# Darwin width and lattice tilt from silicon 220 rocking curves

## Data and model

A rocking curve is the fraction of the incident X-ray power that a crystal reflects, recorded against the glancing angle $\theta$ between the beam and the reflecting planes. A perfect crystal gives a curve of finite width, and this width must be known before any broadening can be assigned to imperfection. In the following problem the intrinsic width and the imperfection are both inferred from the same curves.

Three silicon specimens are examined at $T=$ 300 K in the symmetric 220 reflection, for which the reflecting planes are parallel to the surface. The beam is a monochromatic plane wave with $\sigma$ polarisation, that is, with its electric field normal to the scattering plane. Its wavelength stands for Mo K$\alpha_1$ and is an assumed parameter, $\lambda=$ 0.0709 nm.

The readings were made for this exercise. All three curves are centred at a glancing angle of 10.64° ± 0.01°. The table gives the area $A$ under each curve, its full width at half maximum $W$ and its peak height $P$. The uncertainties are standard deviations, and all errors are taken to be independent.

| Specimen | $A$ (µrad) | $W$ (µrad) | $P$ |
|---|---|---|---|
| 1 | 14.12 | 11.21 | 0.998 |
| 2 | 13.98 | 12.60 | 0.996 |
| 3 | 14.11 | 26.95 | 0.495 |
| Uncertainty | 0.10 | 0.05 | 0.005 |

The model to be fitted rests on four premises.

1. The crystal has the diamond structure, with cubic cell edge $a$ and cell volume $V=a^3$. Its atoms are spherical and do not absorb.
2. Each specimen consists of perfect domains. Each domain reflects as a semi-infinite crystal, and the powers reflected by different domains add.
3. The domains are tilted about the axis normal to the scattering plane. The tilts are distributed uniformly over an interval of full width $\Omega$ centred on zero, so that $\Omega=0$ describes a perfect specimen.
4. The specimens share the same $a$ and the same structure factor $F_h$, and they differ in $\Omega$.

The problem is to find $a$, $|F_h|$, the angular range $w$ of total reflection and the three values of $\Omega$, each with its uncertainty. The results are parameters of this model at the assumed wavelength.

## Total reflection by a perfect crystal

Fields vary as $\exp(i\mathbf K\cdot\mathbf r-i\omega t)$, and $k=2\pi/\lambda$ is the vacuum wave number. Electrons of thermally averaged density $n(\mathbf r)$, responding as free charges, give the susceptibility $\chi=-ne^2/(\varepsilon_0m_e\omega^2)=-r_e\lambda^2n/\pi$, where $r_e=e^2/(4\pi\varepsilon_0m_ec^2)$ is the classical electron radius. Its expansion in reciprocal lattice vectors $\mathbf h$ is

$$
\chi(\mathbf r)=\sum_{\mathbf h}\chi_h e^{i\mathbf h\cdot\mathbf r},\qquad
\chi_h=-\frac{r_e\lambda^2F_h}{\pi V},\qquad
F_h=\int_{\rm cell}n(\mathbf r)\,e^{-i\mathbf h\cdot\mathbf r}\,d^3r. \tag{1}
$$

Because $n$ is the thermal average, $F_h$ includes the Debye–Waller factor. Because $n$ is real, $\chi_{-h}=\chi_h^*$.

We adopt the two-beam approximation, in which the field in the crystal consists of waves with amplitudes $E_0$ and $E_h$ and wave vectors $\mathbf K_0$ and $\mathbf K_h=\mathbf K_0+\mathbf h$. To lowest order in $\chi$ these waves are transverse, and the wave equation $\nabla\times\nabla\times\mathbf E=k^2(1+\chi)\mathbf E$ becomes

$$
\begin{aligned}
\left[K_0^2-k^2(1+\chi_0)\right]E_0&=k^2C\chi_{-h}E_h,\\
\left[K_h^2-k^2(1+\chi_0)\right]E_h&=k^2C\chi_hE_0 .
\end{aligned}\tag{2}
$$

The Bragg angle is defined by $h=2k\sin\theta_B$. The factor $C$ is the scalar product of the two polarisation vectors, with their signs chosen to make it non-negative. It equals 1 for $\sigma$ polarisation and $|\cos2\theta_B|$ for $\pi$ polarisation, in which the field lies in the scattering plane.

Let $\hat{\mathbf z}$ be the inward surface normal, lying in the scattering plane, and let $\mathbf k_0$ be the incident wave vector. The direction cosines $\gamma_0=\hat{\mathbf z}\cdot\mathbf k_0/k$ and $\gamma_h=\hat{\mathbf z}\cdot(\mathbf k_0+\mathbf h)/k$ are evaluated at $\theta_B$. In Bragg geometry the reflected wave leaves through the entrance surface, so $\gamma_0>0$ and $\gamma_h<0$. We write $g=|\gamma_h|/\gamma_0$ and require $|\chi_0|\ll\gamma_0^2,\gamma_h^2$.

The tangential wave vector is conserved at the surface, so $\mathbf K_0=\mathbf k_0+k\epsilon\hat{\mathbf z}$. To first order in $\epsilon$,

$$
K_0^2-k^2=2k^2\gamma_0\epsilon,\qquad K_h^2-k^2=k^2(\alpha+2\gamma_h\epsilon).
$$

Here $\alpha$ measures the departure from the Bragg condition. To first order in $\theta-\theta_B$ it is

$$
\alpha=\frac{|\mathbf k_0+\mathbf h|^2-k^2}{k^2}=4\sin\theta_B(\sin\theta_B-\sin\theta)\simeq-2(\theta-\theta_B)\sin2\theta_B .
$$

Put $\xi=2\gamma_0\epsilon-\chi_0$, so that $2\gamma_h\epsilon=-g(\xi+\chi_0)$. Equations (2) have a nonzero solution when their determinant vanishes:

$$
g\xi^2+\left[(1+g)\chi_0-\alpha\right]\xi+C^2|\chi_h|^2=0 .
$$

The roots are

$$
\xi=\frac{C|\chi_h|}{\sqrt g}\left(-\eta\pm\sqrt{\eta^2-1}\right),\qquad
\eta=\frac{2(\theta-\theta_B)\sin2\theta_B+(1+g)\chi_0}{2C|\chi_h|\sqrt g}. \tag{3}
$$

To lowest order in $\chi$, continuity at the surface makes $E_0$ and $E_h$ the incident and reflected amplitudes. The cross-sections of the two beams are in the ratio $g$, so the reflected fraction of the power is $R=g|E_h/E_0|^2$. The first of equations (2) turns this into $R=g|\xi|^2/(C|\chi_h|)^2$.

For $|\eta|<1$ the roots are complex. The one that decays with depth is retained, and since $|-\eta\pm i\sqrt{1-\eta^2}|=1$, it gives $R=1$. For $|\eta|>1$ the roots are real and give two values of $R$ whose product is 1. The net inward energy flux is proportional to $1-R$, and a semi-infinite crystal has no source at depth, so the smaller value applies:

$$
R(\eta)=\begin{cases}1,&|\eta|\le1,\\ q^2,&|\eta|>1,\end{cases}
\qquad q=|\eta|-\sqrt{\eta^2-1}. \tag{4}
$$

Total reflection extends from $\eta=-1$ to $\eta=1$. By (3) and (1), the corresponding range of incidence angles, the **Darwin width**, is

$$
w=\frac{2C|\chi_h|\sqrt g}{\sin2\theta_B}
=\frac{2r_e\lambda^2C|F_h|}{\pi V\sin2\theta_B}\sqrt{\frac{|\gamma_h|}{\gamma_0}} . \tag{5}
$$

Refraction displaces the centre of this range to

$$
\theta_c=\theta_B-\frac{(1+g)\chi_0}{2\sin2\theta_B}, \tag{6}
$$

and in terms of these two quantities $\eta=2(\theta-\theta_c)/w$. The readings above have $g=1$ and $C=1$.

## Area, height and width of the rocking curve

The three observables follow from the odd function $G(\eta)=\int_0^\eta R\,d\eta'$. On the plateau $G=\eta$. For $\eta>1$ the substitution $\eta=\cosh u$ gives $q=e^{-u}$, and

$$
G(\eta)=1+\int_0^u e^{-2u'}\sinh u'\,du'=\frac43-\frac q2+\frac{q^3}{6}. \tag{7}
$$

The total area in $\eta$ is therefore $2G(\infty)=8/3$. A tilt shifts the curve of a domain along the angle axis without changing its area, and $d\theta=(w/2)\,d\eta$. Hence, for every $\Omega$,

$$
A=\tfrac43\,w. \tag{8}
$$

Define the reduced angle $x=2(\theta-\theta_c)/w$ and the reduced tilt range $\tau=\Omega/w$. The tilts spread $\eta$ uniformly from $x-\tau$ to $x+\tau$, so the rocking curve is

$$
\bar R(x)=\frac{G(x+\tau)-G(x-\tau)}{2\tau}. \tag{9}
$$

It is even, and it does not increase for $x>0$, because there $R(x+\tau)\le R(x-\tau)$. Its peak height is

$$
P=\bar R(0)=\frac{G(\tau)}{\tau}. \tag{10}
$$

Thus $P=1$ for all $\tau\le1$, and the peak height cannot distinguish tilt ranges smaller than the Darwin width.

Let half maximum be reached at $x=\Phi(\tau)$. Then

$$
W=w\,\Phi(\tau),\qquad G(\Phi+\tau)-G(\Phi-\tau)=G(\tau). \tag{11}
$$

For a perfect specimen half maximum means $q^2=1/2$. Since $\eta=(q+1/q)/2$, this gives $\Phi(0)=3/(2\sqrt2)=$ 1.0607. For $\tau>0$, differentiation of (11), with $R_\pm=R(\Phi\pm\tau)$, gives

$$
\Phi'=\frac{d\Phi}{d\tau}=\frac{R_++R_--R(\tau)}{R_--R_+}. \tag{12}
$$

The sign of $\Phi'$ decides whether the inverse problem has a unique solution. The denominator is positive, because $\Phi+\tau$ exceeds both 1 and $|\Phi-\tau|$. For the numerator there are three cases.

- If $\tau<1$ and $\Phi-\tau\le1$, then $R_-=R(\tau)=1$, and the numerator equals $R_+>0$.
- If $\tau<1$ and $\Phi-\tau>1$, the averaging interval lies in the tail. There the slope $R'=-2R/\sqrt{\eta^2-1}$ increases with $\eta$, so $R$ is convex. The mean of the end values then exceeds the mean over the interval, which is $1/2$, and so $R_++R_->1=R(\tau)$.
- If $\tau\ge1$, then $G(3\tau)-G(\tau)<1/3<G(\tau)$, so $\Phi<2\tau$. It follows that $|\Phi-\tau|<\tau$ and $R_-\ge R(\tau)$.

Hence $\Phi$ increases strictly. It is also unbounded, because $G(2\tau)>G(\tau)$ implies $\Phi>\tau$. Each ratio $\rho=W/w\ge\Phi(0)$ therefore belongs to one value of $\tau$.

## Inverting the readings

### Darwin width and structure factor

By (8) and premise 4, the three areas are measurements of one quantity. Their mean is $\bar A=$ 14.07 µrad, and the sum of their squared deviations from it, in units of the variance, is 1.2 for two degrees of freedom. The Darwin width is

$w=3\bar A/4=$ 10.55 µrad, or 2.18 seconds of arc.

For the 220 reflection $h=2\pi\sqrt8/a$, so the Bragg condition gives $a=\sqrt2\,\lambda/\sin\theta_B$. Taking the centre of the curves as $\theta_B$ yields $a=$ 0.5431 nm. This identification can be checked with (6). Eight atoms of 14 electrons each give $F_0=8\times14$, and the refraction shift is then 8.7 µrad, less than a tenth of the uncertainty of the angle reading.

Solving (5) for the structure factor and eliminating $V=a^3$ gives

$$
|F_h|=\frac{\pi Vw\sin2\theta_B}{2r_e\lambda^2}=\frac{2\sqrt2\,\pi\lambda w\cos\theta_B}{r_e\sin^2\theta_B}. \tag{13}
$$

The result is $|F_h|=$ 68.0 electrons per cell.

### Removing the thermal factor

The atoms of the diamond structure occupy the face-centred cubic sites and the same sites shifted by $(\tfrac14,\tfrac14,\tfrac14)a$. For 220 the phase $\mathbf h\cdot\mathbf r$ is a multiple of $2\pi$ at all eight. If the displacement $u_h$ of each atom along $\mathbf h$ is Gaussian, then

$$
F_h=8fe^{-M},\qquad M=\tfrac12h^2\langle u_h^2\rangle ,
$$

where $f$ is the form factor of an atom at rest. The readings determine the product $fe^{-M}$, so separating the factors requires a model of the vibrations.

We take the Debye model, with the normalised spectrum $3\nu^2/\nu_D^3$ of angular frequencies $\nu\le\nu_D=k_B\Theta/\hbar$. A harmonic oscillator of mass $m$ has the mean square displacement $(\hbar/2m\nu)\coth(\hbar\nu/2k_BT)$. Averaging over the spectrum, with $y=\nu/\nu_D$, gives

$$
M=\frac{3\hbar^2h^2}{4mk_B\Theta}\int_0^1y\coth\frac{y\Theta}{2T}\,dy . \tag{14}
$$

With $m=$ 28.09 amu and the compiled Debye temperature $\Theta=$ 645 K (Råsander 2015), this model gives $M=$ 0.0225 and $f=$ 8.69 electrons.

### Tilt ranges

The ratios $\rho=W/w$ of specimens 1, 2 and 3 are 1.0623, 1.1940 and 2.554. The first lies within one standard deviation of $\Phi(0)$ and is treated with the errors below.

For specimen 2 we try the case $\tau<1$, $\Phi-\tau\le1$. Equation (11) then reduces to $G(\rho+\tau)=\rho$, which by (7) is the cubic $q^3-3q+8-6\rho=0$, with $q$ taken at $\eta=\rho+\tau$. The substitution $q=2\sin\beta$ converts it to $\sin3\beta=4-3\rho$. The root between 0 and 1 gives

$$
q=2\sin\left[\tfrac13\arcsin(4-3\rho)\right],\qquad
\tau=\frac12\left(q+\frac1q\right)-\rho,\qquad
\Phi'=\frac{q^2}{1-q^2}. \tag{15}
$$

The result, $\tau=$ 0.695, satisfies both conditions of the case and is therefore the unique solution. It corresponds to $\Omega=$ 7.3 µrad.

For specimen 3 we try $\tau>1$ with $|\Phi-\tau|\le1$. Equation (11) becomes $G(\rho+\tau)-(\rho-\tau)=G(\tau)$, with both values of $G$ given by (7). Its numerical root, $\tau=$ 2.501, satisfies these conditions and gives $\Omega=$ 26.39 µrad.

The peak heights have not entered the inversion, so they test the model. Equation (10) predicts $P=1$ for specimens 1 and 2 and $P=$ 0.492 for specimen 3. All three readings lie within one standard deviation of these predictions.

The plot below shows the reduced width $\Phi(\tau)$ obtained from (11), with specimens 2 and 3 marked at their measured ratios $\rho$ and inferred values of $\tau$. The curve stays close to the perfect-crystal value $\Phi(0)=$ 1.0607 while the tilt range is smaller than the Darwin width, and it approaches the line $W=\Omega$ for larger tilts. Specimen 2, at $\tau=$ 0.695, lies on the flat part, where the width responds only weakly to tilt, whereas specimen 3, at $\tau=$ 2.501, lies where the slope is nearly 1.

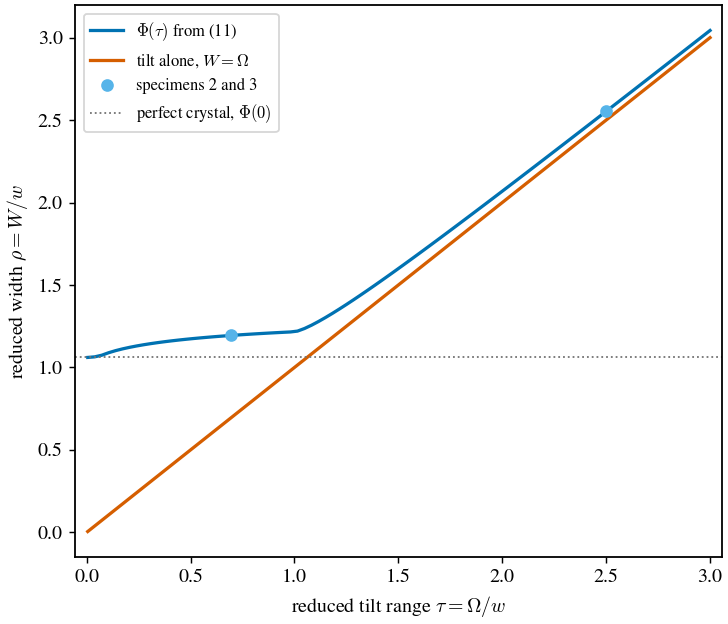

## Propagation of the errors

### Parameters of the perfect crystal

We linearise each result in the errors of the readings and add independent contributions in quadrature. The mean of three areas gives $\sigma_w=\tfrac34\sigma_A/\sqrt3=$ 0.043 µrad. Logarithmic differentiation of the Bragg condition and of (13), with angles in radians, gives

$$
\frac{da}{a}=\frac{d\lambda}{\lambda}-\cot\theta_B\,d\theta_B,\qquad
\frac{d|F_h|}{|F_h|}=\frac{dw}{w}+\frac{d\lambda}{\lambda}-(\tan\theta_B+2\cot\theta_B)\,d\theta_B . \tag{16}
$$

Both $a$ and $|F_h|$ scale in proportion to the assumed wavelength, which we hold fixed. The angle reading then gives $\sigma_a=$ 0.0005 nm. The relative error of $|F_h|$ receives 0.41 % from the areas and 0.19 % from the angle, so $\sigma_F=$ 0.3 electrons.

The Debye temperature affects $f$ through $d\ln f=dM$. The logarithmic derivative $d\ln\coth z/d\ln z=-2z/\sinh2z$ lies between $-1$ and 0, so by (14) $d\ln M/d\ln\Theta$ lies between $-2$ and $-1$. A small relative error in $\Theta$ therefore reaches $f$ multiplied by a factor of magnitude below $2M=$ 0.045. It does not affect $w$, $|F_h|$ or $\Omega$.

### Tilt ranges of specimens 2 and 3

The Darwin width enters $\Omega=w\tau$ both as a scale and through the ratio $\rho$. Differentiating $W=w\Phi(\tau)$ gives $dW=\Phi\,dw+w\Phi'\,d\tau$. Eliminating $d\tau$ from $d\Omega=\tau\,dw+w\,d\tau$ leaves

$$
d\Omega=\frac{dW-L\,dw}{\Phi'},\qquad L=\Phi-\tau\Phi' . \tag{17}
$$

The errors of $W$ and $w$ are independent. The standard deviation of $\Omega$ and its correlation coefficient with $w$ are therefore

$$
\sigma_\Omega=\frac{\sqrt{\sigma_W^2+L^2\sigma_w^2}}{\Phi'},\qquad
c_{\Omega w}=-\frac{L\sigma_w}{\sqrt{\sigma_W^2+L^2\sigma_w^2}} . \tag{18}
$$

With $\Phi'$ from (12), the values are as follows.

| Specimen | $\Phi'$ | $L$ | $\Omega$ (µrad) | $\sigma_\Omega$ (µrad) | $c_{\Omega w}$ |
|---|---|---|---|---|---|
| 2 | 0.0894 | 1.13 | 7.3 | 0.8 | -0.70 |
| 3 | 0.976 | 0.113 | 26.39 | 0.05 | -0.10 |

The two widths were read with the same precision, yet the tilt range of specimen 2 is more than ten times as uncertain as that of specimen 3. Equation (15) shows the reason. For specimen 2 the slope $\Phi'$ is set by the tail reflectivity $q^2=$ 0.082, and an error in $W$ is multiplied by $1/\Phi'=$ 11.2. For specimen 3 the multiplier is 1.02.

The linearisation for specimen 2 can be checked by repeating the inversion at $\rho\pm\sigma_\rho$, where

$$
\sigma_\rho=\frac{\sqrt{\sigma_W^2+\rho^2\sigma_w^2}}{w}. \tag{19}
$$

Equation (15) then raises $\tau$ by 0.081 or lowers it by 0.072. Both changes are within a tenth of the linear estimate $\sigma_\rho/\Phi'=$ 0.076.

### An error common to all curves

Suppose that the incident power is miscalibrated, so that every reflectivity is multiplied by $1+\kappa$. The areas and peak heights acquire this factor, while the widths $W$ are unchanged. Averaging over specimens does not reduce the resulting error $dw=\kappa w$, and (17) gives $d\Omega=-\kappa wL/\Phi'$. To first order, $\kappa=$ 0.01 lowers the inferred $\Omega$ by 1.3 µrad for specimen 2 and by 0.012 µrad for specimen 3.

The model fixes the peak heights of specimens 1 and 2 at unity, so their mean measures $1+\kappa$. It gives $\kappa=$ -0.0030 ± 0.0035, which is compatible with a correct calibration.

### The nearly perfect specimen

For specimen 1 the excess $\rho-\Phi(0)$ is 0.0016, while (19) gives $\sigma_\rho=$ 0.0064. The reading is compatible with $\Omega=0$. To see how its error carries through, expand (9) in the tail for small $\tau$:

$$
\bar R(x)=R(x)+\tfrac16\tau^2R''(x)+O(\tau^4).
$$

The half-maximum point moves outward by $\tau^2R''/(6|R'|)$. From $R'=-2R/\sqrt{\eta^2-1}$ it follows that

$$
\frac{R''}{|R'|}=\frac{2}{\sqrt{\eta^2-1}}+\frac{\eta}{\eta^2-1},
$$

which equals $10\sqrt2$ at $\eta=3/(2\sqrt2)$. Therefore

$$
\Phi(\tau)=\frac{3}{2\sqrt2}+\frac{5\sqrt2}{3}\,\tau^2+O(\tau^4). \tag{20}
$$

The slope $\Phi'$ vanishes at $\tau=0$, so (18) cannot be applied there. To the order of (20), the tilt range that raises $\rho$ by one standard deviation is

$$
\Omega_{\min}=w\left(\frac{3\sigma_\rho}{5\sqrt2}\right)^{1/2},
$$

which is 0.55 µrad. Because of the square root, halving this threshold requires readings four times as precise.

Since $\Phi$ is monotonic, an upper limit on $\rho$ converts into an upper limit on $\tau$ without linearisation. Three standard deviations above the reading, $\rho=$ 1.0816. Equation (15), whose conditions hold at this point, gives $\tau<$ 0.088, or $\Omega<$ 0.93 µrad at the estimated $w$.

## The benchmark for perfection

The readings give $a=$ 0.5431 ± 0.0005 nm, $|F_h|=$ 68.0 ± 0.3 electrons and $w=$ 10.55 ± 0.04 µrad. Within the model, a perfect crystal in the symmetric 220 reflection with $\sigma$ polarisation has a full width at half maximum of $3w/(2\sqrt2)=$ 11.19 ± 0.05 µrad. Specimen 1 meets this benchmark within the errors, and specimens 2 and 3 exceed it by more than three standard deviations.

Equation (5) transfers the benchmark to other geometries. With $\pi$ polarisation the Darwin width falls to $w|\cos2\theta_B|=$ 9.83 µrad. For a surface cut at $\varphi=$ 6° to the reflecting planes, with the beam incident at the shallower angle, $\gamma_0=\sin(\theta_B-\varphi)$ and $|\gamma_h|=\sin(\theta_B+\varphi)$. The Darwin width for $\sigma$ polarisation then rises to 19.9 µrad.

For either polarisation and any cut allowed by the premises, $w$ cancels from the ratio of (11) to (8):

$$
\frac WA=\frac34\,\Phi(\tau)\ge\frac{9}{8\sqrt2}.
$$

Equality holds if and only if $\Omega=0$. Within the model, and with the incident power correctly calibrated, the ratio of width to area of a single rocking curve, compared with $9/(8\sqrt2)=$ 0.7955, thus tests a specimen for tilt without prior knowledge of its structure factor.